\section*{Even- and odd-mode impedances of an edge-coupled filter}

\subsection*{Question}

I am designing a two-resonator bandpass filter in edge-coupled microstrip on alumina. It has three parallel-coupled sections in cascade, each a quarter wave long at midband, and the first and third are identical. In each section the input is at one end of one strip and the output is at the opposite end of the other strip. The two remaining ends are open.

The data are:
\begin{itemize}
\item midband frequency $f_0=10$ GHz;
\item fractional half-power bandwidth $\Delta=0.1$, with a maximally flat passband;
\item source and load resistance $Z_0=50\,\Omega$;
\item an assumed effective relative permittivity $\varepsilon_\mathrm{eff}=6.5$, the same for both modes and at all frequencies used.
\end{itemize}

Take the strips as lossless and the open ends as ideal. Which even- and odd-mode impedances $Z_{0e}$ and $Z_{0o}$ does each section need, and how long is it?

\subsection*{Answer}

The plan is to replace each section by an admittance inverter between two lines of impedance $Z_0$, find the inverters from the bandwidth, and convert back. Time dependence is $e^{j\omega t}$. Chain matrices relate $(V_1,I_1)$ to $(V_2,I_2)$, with $I_1$ entering port 1 and $I_2$ leaving port 2. $Z_{0e}$ and $Z_{0o}$ are impedances of one strip to ground, for equal and opposite strip voltages respectively.

\textbf{1. The coupled section.} Let its electrical length be $\theta=\pi f/(2f_0)$. Feed a current $I_1$ into strip $a$ at $x=0$ and leave the other three ends open. This is an even excitation $(I_1/2,\,I_1/2)$ plus an odd one $(I_1/2,\,-I_1/2)$. A mode of impedance $Z_m$ on an open-ended line then has the voltage
\begin{equation}
V_m(x)=-jZ_m\frac{I_1}{2}\,\frac{\cos(\theta-\beta x)}{\sin\theta},
\end{equation}
where $\beta$ is the phase constant. Adding the modes on strip $a$ at $x=0$, and subtracting them on strip $b$ at the far end, gives
\begin{equation}
Z_{11}=-\frac{j}{2}(Z_{0e}+Z_{0o})\cot\theta,\qquad
Z_{21}=-\frac{j}{2}\,\frac{Z_{0e}-Z_{0o}}{\sin\theta}.
\end{equation}
By symmetry and reciprocity $Z_{22}=Z_{11}$ and $Z_{12}=Z_{21}$. The chain elements $A=D=Z_{11}/Z_{21}$, $B=(Z_{11}^2-Z_{21}^2)/Z_{21}$ and $C=1/Z_{21}$ are therefore
\begin{align}
A=D&=\frac{Z_{0e}+Z_{0o}}{Z_{0e}-Z_{0o}}\cos\theta,\qquad
C=\frac{2j\sin\theta}{Z_{0e}-Z_{0o}},\nonumber\\
B&=j\,\frac{(Z_{0e}-Z_{0o})^2-(Z_{0e}+Z_{0o})^2\cos^2\theta}{2(Z_{0e}-Z_{0o})\sin\theta}.
\label{eq:coupled}
\end{align}

\textbf{2. The inverter circuit.} Define the inverter, with $J>0$, by $V_1=-jI_2/J$ and $I_1=-jJV_2$. Put a line of impedance $Z_0$ and length $\theta$ on each side. Multiplying the three chain matrices gives
\begin{align}
A=D&=\left(JZ_0+\frac{1}{JZ_0}\right)\sin\theta\cos\theta,\nonumber\\
B&=j\left(JZ_0^2\sin^2\theta-\frac{\cos^2\theta}{J}\right),\qquad
C=j\left(\frac{\sin^2\theta}{JZ_0^2}-J\cos^2\theta\right).
\label{eq:inverter}
\end{align}

\textbf{3. Matching near midband.} At $\theta=\pi/2$ both circuits have $A=D=0$. Equality of $B$, and with it of $C$, requires
\begin{equation}
\frac{Z_{0e}-Z_{0o}}{2}=JZ_0^2 .
\end{equation}
In both circuits $B$ and $C$ have zero slope in $\theta$ at this point. Equality of the slopes of $A$ requires
\begin{equation}
\frac{Z_{0e}+Z_{0o}}{Z_{0e}-Z_{0o}}=JZ_0+\frac{1}{JZ_0}
\quad\Rightarrow\quad
\frac{Z_{0e}+Z_{0o}}{2}=Z_0\left[1+(JZ_0)^2\right].
\end{equation}
The sum and difference of these two conditions are
\begin{equation}
\boxed{\;
\begin{aligned}
Z_{0e}&=Z_0\left[1+JZ_0+(JZ_0)^2\right],\\
Z_{0o}&=Z_0\left[1-JZ_0+(JZ_0)^2\right].
\end{aligned}\;}
\label{eq:result}
\end{equation}
With these values the two chain matrices agree through first order in $\theta-\pi/2$.

\textbf{4. Inverters from the bandwidth.} In the cascade, the two lines between neighbouring inverters join into a resonator of length $2\theta=\pi+\varphi$, with
\begin{equation}
\varphi=\pi\,\frac{f-f_0}{f_0}.
\end{equation}
The outermost lines are matched to the terminations and change the phase alone. Call the outer inverters $J_1$ and the middle one $J_2$, and set $a=(J_1Z_0)^2$ and $b=J_2Z_0$.

For a narrow band take $a$, $b$ and $\varphi$ to be of order $\Delta$. The current $I$ at the ends of the resonator is then of order $\Delta\,V/Z_0$, where $V$ is the voltage there, so the series voltage $Z_0\varphi I$ is of order $\Delta^2V$ and drops out at leading order. What remains of the resonator is the chain matrix
\begin{equation}
-\begin{pmatrix}1&0\\ j\varphi/Z_0&1\end{pmatrix}.
\end{equation}
Multiplying inverter, resonator, inverter, resonator, inverter, with impedances in units of $Z_0$, gives
\begin{equation}
\begin{pmatrix}A&B/Z_0\\ CZ_0&D\end{pmatrix}=
\begin{pmatrix}-\varphi/b & j(b^2-\varphi^2)/(ab)\\ ja/b&-\varphi/b\end{pmatrix}.
\end{equation}
Between equal resistances $Z_0$ the transmission is $S_{21}=2/(A+B/Z_0+CZ_0+D)$, so
\begin{equation}
|S_{21}|^2=\frac{4a^2b^2}{(a^2+b^2)^2+2(a^2-b^2)\varphi^2+\varphi^4}.
\end{equation}
The $\varphi^2$ term vanishes for $b=a$, which is the maximally flat choice:
\begin{equation}
|S_{21}|^2=\frac{1}{1+\varphi^4/(4a^4)}.
\end{equation}
Half power occurs at $|\varphi|=\sqrt2\,a$. The band edges $f_0(1\pm\Delta/2)$ lie at $|\varphi|=\pi\Delta/2$, hence
\begin{equation}
(J_1Z_0)^2=J_2Z_0=\frac{\pi\Delta}{2\sqrt2}.
\end{equation}

\textbf{5. Numbers.} The inverter parameters are
\begin{align}
J_1Z_0&=0.333,& 1/J_1&=150\,\Omega,\nonumber\\
J_2Z_0&=0.111,& 1/J_2&=450\,\Omega.
\end{align}
For the first and third sections, \eqref{eq:result} gives
\begin{align}
Z_{0e}&=50\,\Omega\,(1+0.333+0.111)=72.2\,\Omega,\nonumber\\
Z_{0o}&=50\,\Omega\,(1-0.333+0.111)=38.9\,\Omega.
\end{align}
For the middle section,
\begin{align}
Z_{0e}&=50\,\Omega\,(1+0.111+0.0123)=56.2\,\Omega,\nonumber\\
Z_{0o}&=50\,\Omega\,(1-0.111+0.0123)=45.1\,\Omega.
\end{align}
With $c$ the speed of light in vacuum, each section has the length
\begin{equation}
\ell=\frac{c}{4f_0\sqrt{\varepsilon_\mathrm{eff}}}=2.94\ \mathrm{mm}.
\end{equation}
This length rests on the assumed permittivity and belongs to the model. The impedances do not depend on that value.

\textbf{6. Check on the whole filter.} Multiply the three coupled-section matrices \eqref{eq:coupled}, with these impedances and without the narrow-band step. The transmission at $f_0$ is then $|S_{21}|^2=1$, and the half-power points around it are $9.500$ GHz and $10.500$ GHz. The fractional bandwidth is $0.1001$, within 1 percent of the specified value.

The two curves coincide around the passband, but far out on both skirts the transmission of the three coupled sections falls below the narrow-band formula of step 4. Both show $|S_{21}|^2$ against frequency for the impedances found above, with $f_0=10$ GHz, $\Delta=0.1$ and terminations of $50\,\Omega$.

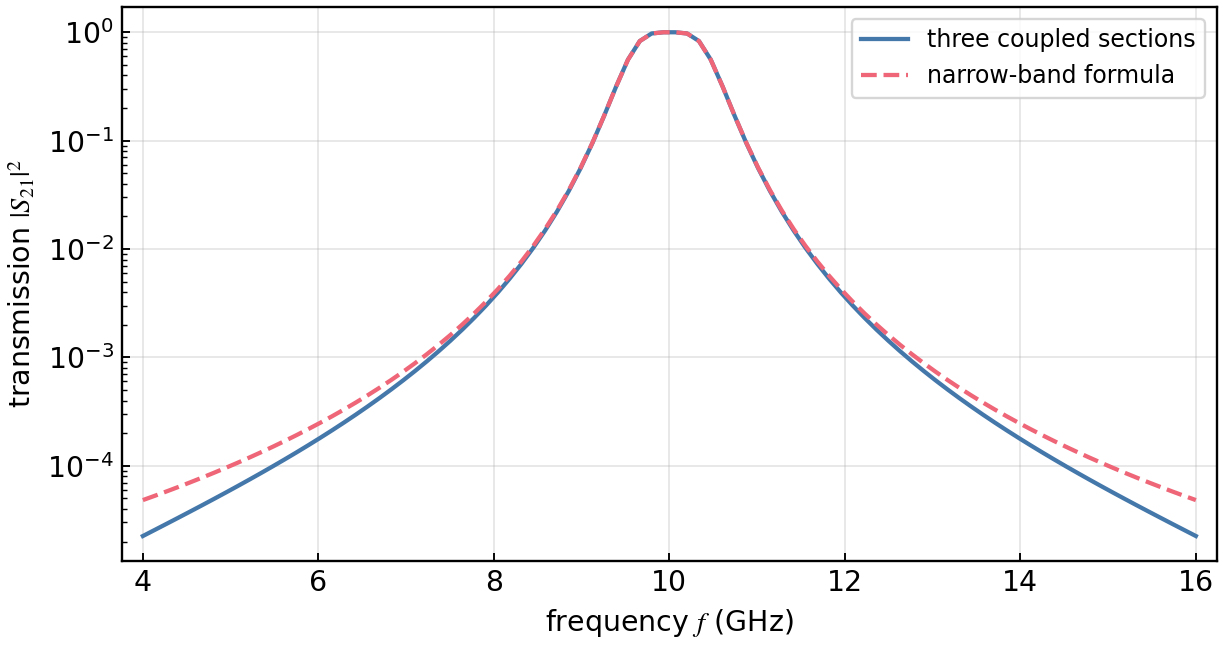

\begin{center}
\begin{tabular}{lccc}
Section & $Z_{0e}$ ($\Omega$) & $Z_{0o}$ ($\Omega$) & $\ell$ (mm)\\ \hline
First and third & 72.2 & 38.9 & 2.94\\
Middle & 56.2 & 45.1 & 2.94
\end{tabular}
\end{center}